# Threshold shift and charge centroid in a SiO₂/HfO₂/Al₂O₃ charge-trap stack

## Problem

I have two capacitors with the same dielectric stack. From bottom to top it consists of a SiO₂ tunnel oxide, a HfO₂ trap layer and an Al₂O₃ blocking layer. Writing stores electrons in the HfO₂, with the same areal charge and the same depth profile in both capacitors.

- **Capacitor A (channel-sensed).** The silicon channel below the SiO₂ is the sensing semiconductor. A metal gate on the Al₂O₃ is the driving electrode.
- **Capacitor B (gate-sensed).** A semiconducting gate on the Al₂O₃ is the sensing semiconductor. A metallic electrode below the SiO₂ is the driving electrode.

In both cases I count the threshold voltage as the voltage of the driving electrode relative to the sensing semiconductor. The shift is the threshold after writing minus the threshold before it.

**Geometry and readings**

| Quantity | Symbol | Value |
|---|---|---|
| SiO₂ thickness | $t_t$ | 4 nm |
| HfO₂ thickness | $t_N$ | 8 nm |
| Al₂O₃ thickness | $t_b$ | 12 nm |
| Channel-sensed shift | $\Delta V_{ch}$ | 2.30 V |
| Gate-sensed shift | $\Delta V_g$ | 2.15 V |
| Largest error of either shift | $\delta$ | 0.02 V |

**Permittivities**, each relative to $\varepsilon_0$

- SiO₂: 3.9, an assumed model parameter.
- HfO₂: 20, an assumed model parameter.
- Al₂O₃: 11.614. I model the layer as corundum with its c axis normal to the films, and use the compiled static value parallel to c (Stokey 2021, temperature not stated).

**Wanted**

1. The two shifts as functions of the stored charge and its centroid.
2. The stored electron density and the centroid depth in the HfO₂.
3. The error bounds that follow from $\delta$.
4. The range of electron densities that the channel-sensed reading alone would allow.
5. The change of both shifts if all the stored charge moves to the HfO₂/Al₂O₃ boundary without loss.

## Solution

### 1. From Gauss's law to the two shifts

I measure $x$ upward from the SiO₂/HfO₂ boundary. The trap layer is then $0<x<t_N$. Let $\rho(x)$ be the charge density added by writing. Its areal charge and centroid are

$$Q=\int_0^{t_N}\rho\,dx,\qquad x_c=\frac1Q\int_0^{t_N}x\,\rho\,dx .$$

For electrons $Q<0$. Since $\rho$ has one sign, $0\le x_c\le t_N$.

My premises are these: the problem is one-dimensional, each layer has a uniform permittivity, and writing changes no charge other than $\rho$ and the charge on the driving electrode. Threshold is a fixed band bending of the sensing semiconductor, with a fixed semiconductor charge. The contact potentials are fixed too. The shift is therefore the change of the voltage across the dielectrics.

I write $\delta D$ for the change of the displacement field along $+x$, taken between the two threshold conditions.

**Capacitor A.** The channel charge at threshold is the same before and after writing, so $\delta D=0$ in the SiO₂. Gauss's law then gives

$$\delta D(x)=\int_0^x\rho(u)\,du\quad\text{in HfO}_2,\qquad \delta D=Q\quad\text{in Al}_2\text{O}_3 .$$

The gate potential relative to the channel changes by $-\int(\delta D/\varepsilon)\,dx$:

$$\Delta V_{ch}=-\frac1{\varepsilon_N}\int_0^{t_N}\!dx\int_0^x\!\rho(u)\,du-\frac{Q\,t_b}{\varepsilon_b}.$$

Exchanging the order of integration turns the double integral into $\int_0^{t_N}(t_N-u)\rho(u)\,du=Q(t_N-x_c)$. Hence

$$\boxed{\Delta V_{ch}=-Q\left[\frac{t_b}{\varepsilon_b}+\frac{t_N-x_c}{\varepsilon_N}\right]}$$

**Capacitor B.** Now the semiconductor charge above the stack is fixed, so $\delta D=0$ in the Al₂O₃. Going down from there,

$$\delta D(x)=-\int_x^{t_N}\rho(u)\,du\quad\text{in HfO}_2,\qquad \delta D=-Q\quad\text{in SiO}_2 .$$

The bottom electrode is the driving one. Its potential relative to the gate changes by $+\int(\delta D/\varepsilon)\,dx$. The double integral in the HfO₂ is now $\int_0^{t_N}u\,\rho(u)\,du=Qx_c$, so

$$\boxed{\Delta V_g=-Q\left[\frac{t_t}{\varepsilon_{ox}}+\frac{x_c}{\varepsilon_N}\right]}$$

Both shifts are positive for electrons. Had I quoted the reading of B as gate voltage relative to the bottom electrode, its sign would be reversed, and I would have to reverse it back before using the sums below.

**Inversion.** Adding the two results removes $x_c$:

$$\Delta V_{ch}+\Delta V_g=|Q|\,S,\qquad S=\frac{t_t}{\varepsilon_{ox}}+\frac{t_N}{\varepsilon_N}+\frac{t_b}{\varepsilon_b}.$$

With the equivalent oxide thickness $\mathrm{EOT}=\varepsilon_{ox}S$ this reads

$$|Q|=\frac{\varepsilon_{ox}\,(\Delta V_{ch}+\Delta V_g)}{\mathrm{EOT}} .$$

I define the oxide-equivalent height of the centroid above the bottom of the stack as $h=t_t+(\varepsilon_{ox}/\varepsilon_N)\,x_c$. The gate-sensed formula is then $\Delta V_g=|Q|h/\varepsilon_{ox}$, and therefore

$$h=\mathrm{EOT}\,\frac{\Delta V_g}{\Delta V_{ch}+\Delta V_g},\qquad x_c=\frac{\varepsilon_N}{\varepsilon_{ox}}\,(h-t_t).$$

The profile enters both shifts through $Q$ and $x_c$ alone. Two profiles that share these two values give the same pair of readings, so the pair does not fix the width of the charge distribution.

### 2. Electron density and centroid

I first need the voltage per unit areal charge across each layer, $t/\varepsilon$:

| Layer | $t/\varepsilon$ in V m²/C |
|---|---|
| SiO₂ | 115.8 |
| HfO₂ | 45.2 |
| Al₂O₃ | 116.7 |
| Sum $S$ | 277.7 |

Multiplying $S$ by $\varepsilon_{ox}$ gives EOT = 9.590 nm.

Before extracting anything I check that the readings are compatible with charge inside the HfO₂. The ratio $\Delta V_g/\Delta V_{ch}$ rises with $x_c$, because its numerator grows and its denominator shrinks. Setting $x_c=0$ and $x_c=t_N$ gives the limits 0.716 and 1.38. My readings give 0.935, which lies between them.

The stored charge follows from the sum of the shifts:

$|Q|$ = (2.30 V + 2.15 V) / (277.7 V m²/C) = 0.0160 C/m².

Division by the elementary charge gives the electron density:

$n=|Q|/e$ = 1.00 × 10¹³ cm⁻².

The centroid height in oxide equivalents is

$h$ = 9.590 nm × 2.15 V / (2.30 V + 2.15 V) = 4.633 nm.

Subtracting the 4 nm of SiO₂ leaves 0.633 nm of oxide equivalent inside the trap layer. I convert this to a real HfO₂ depth with the ratio of the permittivities:

$x_c$ = (20 / 3.9) × 0.633 nm = 3.25 nm.

The centroid lies in the half of the HfO₂ nearer the tunnel oxide.

**Forward check.** I put $|Q|$ and $x_c$ back into the boxed formulas, term by term:

| Contribution | $\Delta V_{ch}$ | $\Delta V_g$ |
|---|---|---|
| SiO₂ | 0 V | 1.86 V |
| HfO₂ | 0.430 V | 0.294 V |
| Al₂O₃ | 1.87 V | 0 V |
| Sum | 2.30 V | 2.15 V |

The sums reproduce the two readings.

I also try a spread-out profile: a uniform charge density from $x=0$ to $x=2x_c$, which is 6.49 nm deep and fits inside the layer. Integrating its field through the stack gives the same two shifts as a thin sheet at $x_c$, as the moment argument requires.

### 3. Error bounds from the readings

Each shift may be off by up to $\delta$, independently of the other. For the charge the worst case has both errors of the same sign:

$$\delta n=\frac{2\delta}{e\,S}.$$

This is 8.99 × 10¹⁰ cm⁻², or 0.90 % of $n$.

For the centroid I need the signs of the derivatives of the fraction $f=\Delta V_g/(\Delta V_{ch}+\Delta V_g)$:

$$\frac{\partial f}{\partial\Delta V_g}=\frac{\Delta V_{ch}}{(\Delta V_{ch}+\Delta V_g)^2}>0,\qquad \frac{\partial f}{\partial\Delta V_{ch}}=-\frac{\Delta V_g}{(\Delta V_{ch}+\Delta V_g)^2}<0 .$$

The extremes of $x_c$ therefore occur when the two errors have opposite signs. The sum of the readings is then unchanged, and $f$ moves by $\delta/(\Delta V_{ch}+\Delta V_g)$. Since $x_c=\varepsilon_N(Sf-t_t/\varepsilon_{ox})$, the bound is

$$\delta x_c=\frac{\varepsilon_N S\,\delta}{\Delta V_{ch}+\Delta V_g}=\frac{\varepsilon_N\,\delta}{|Q|}.$$

With my numbers $\delta x_c$ = 0.22 nm. The upper bound, $x_c+\delta x_c$ = 3.47 nm, is still below the middle of the layer at 4.00 nm. The reading errors thus leave the side of the centroid unchanged for the permittivities of this model.

The formula also shows that a smaller stored charge makes the centroid less certain at the same voltage error.

### 4. What the channel-sensed reading alone would allow

Without $\Delta V_g$ I know no more about the centroid than $0\le x_c\le t_N$. The channel-sensed formula then brackets the density:

$$\frac{\Delta V_{ch}}{e\,(t_b/\varepsilon_b+t_N/\varepsilon_N)}\le n\le\frac{\Delta V_{ch}}{e\,t_b/\varepsilon_b}.$$

The lower end, with all charge at the SiO₂ boundary, is 8.87 × 10¹² cm⁻². The upper end, with all charge at the Al₂O₃ boundary, is 1.23 × 10¹³ cm⁻². The value from both readings lies inside this interval. The second reading replaces the interval by a single value with the bound found in part 3.

The two curves cross only once, at a depth of 3.25 nm and a density of 1.00 × 10¹³ cm⁻². Each curve shows the electron density that one reading alone would require if the centroid lay at the assumed depth, with $\Delta V_{ch}$ = 2.30 V, $\Delta V_g$ = 2.15 V and the layer thicknesses and permittivities of the model held fixed. The channel-sensed density rises with the assumed depth, while the gate-sensed density falls.

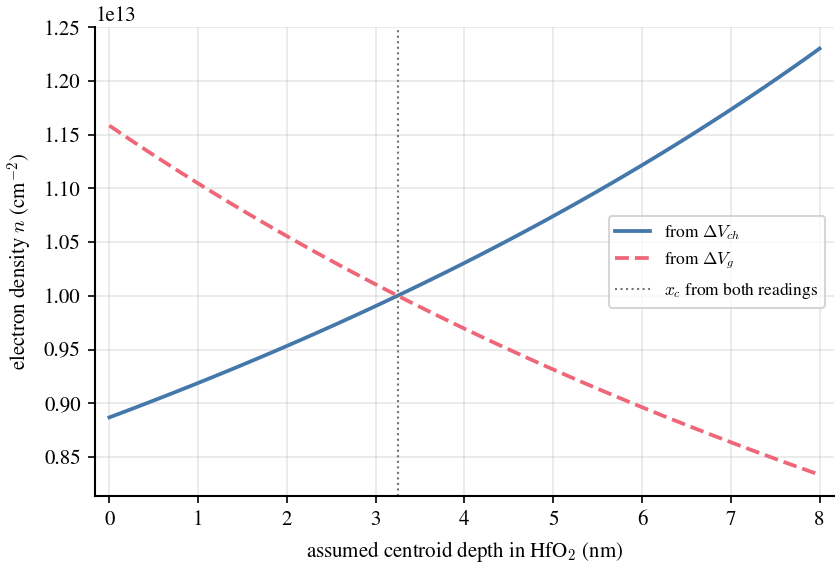

### 5. Charge that moves without being lost

Let all the electrons move up to the HfO₂/Al₂O₃ boundary, so that $x_c$ becomes $t_N$ at constant $Q$. The channel-sensed shift falls by

$$\Delta=\frac{|Q|\,(t_N-x_c)}{\varepsilon_N},$$

which is 0.430 V, or 18.7 % of the original shift. The gate-sensed shift rises by the same amount, because the sum $|Q|S$ is unchanged.

The same fall of $\Delta V_{ch}$ could come from losing that percentage of the charge at a fixed centroid. Both shifts are proportional to $|Q|$, so $\Delta V_g$ would then fall as well. The two cases separate as follows:

| Case | $\Delta V_{ch}$ | $\Delta V_g$ |
|---|---|---|
| As written | 2.30 V | 2.15 V |
| Charge moved, none lost | 1.87 V | 2.58 V |
| Charge lost, centroid fixed | 1.87 V | 1.75 V |

The channel-sensed column cannot tell the last two rows apart, while the gate-sensed column can.

## Result

For this model stack the readings give $n$ = 1.00 × 10¹³ cm⁻² and $x_c$ = 3.25 nm above the SiO₂/HfO₂ boundary, with reading-error bounds of 8.99 × 10¹⁰ cm⁻² and 0.22 nm.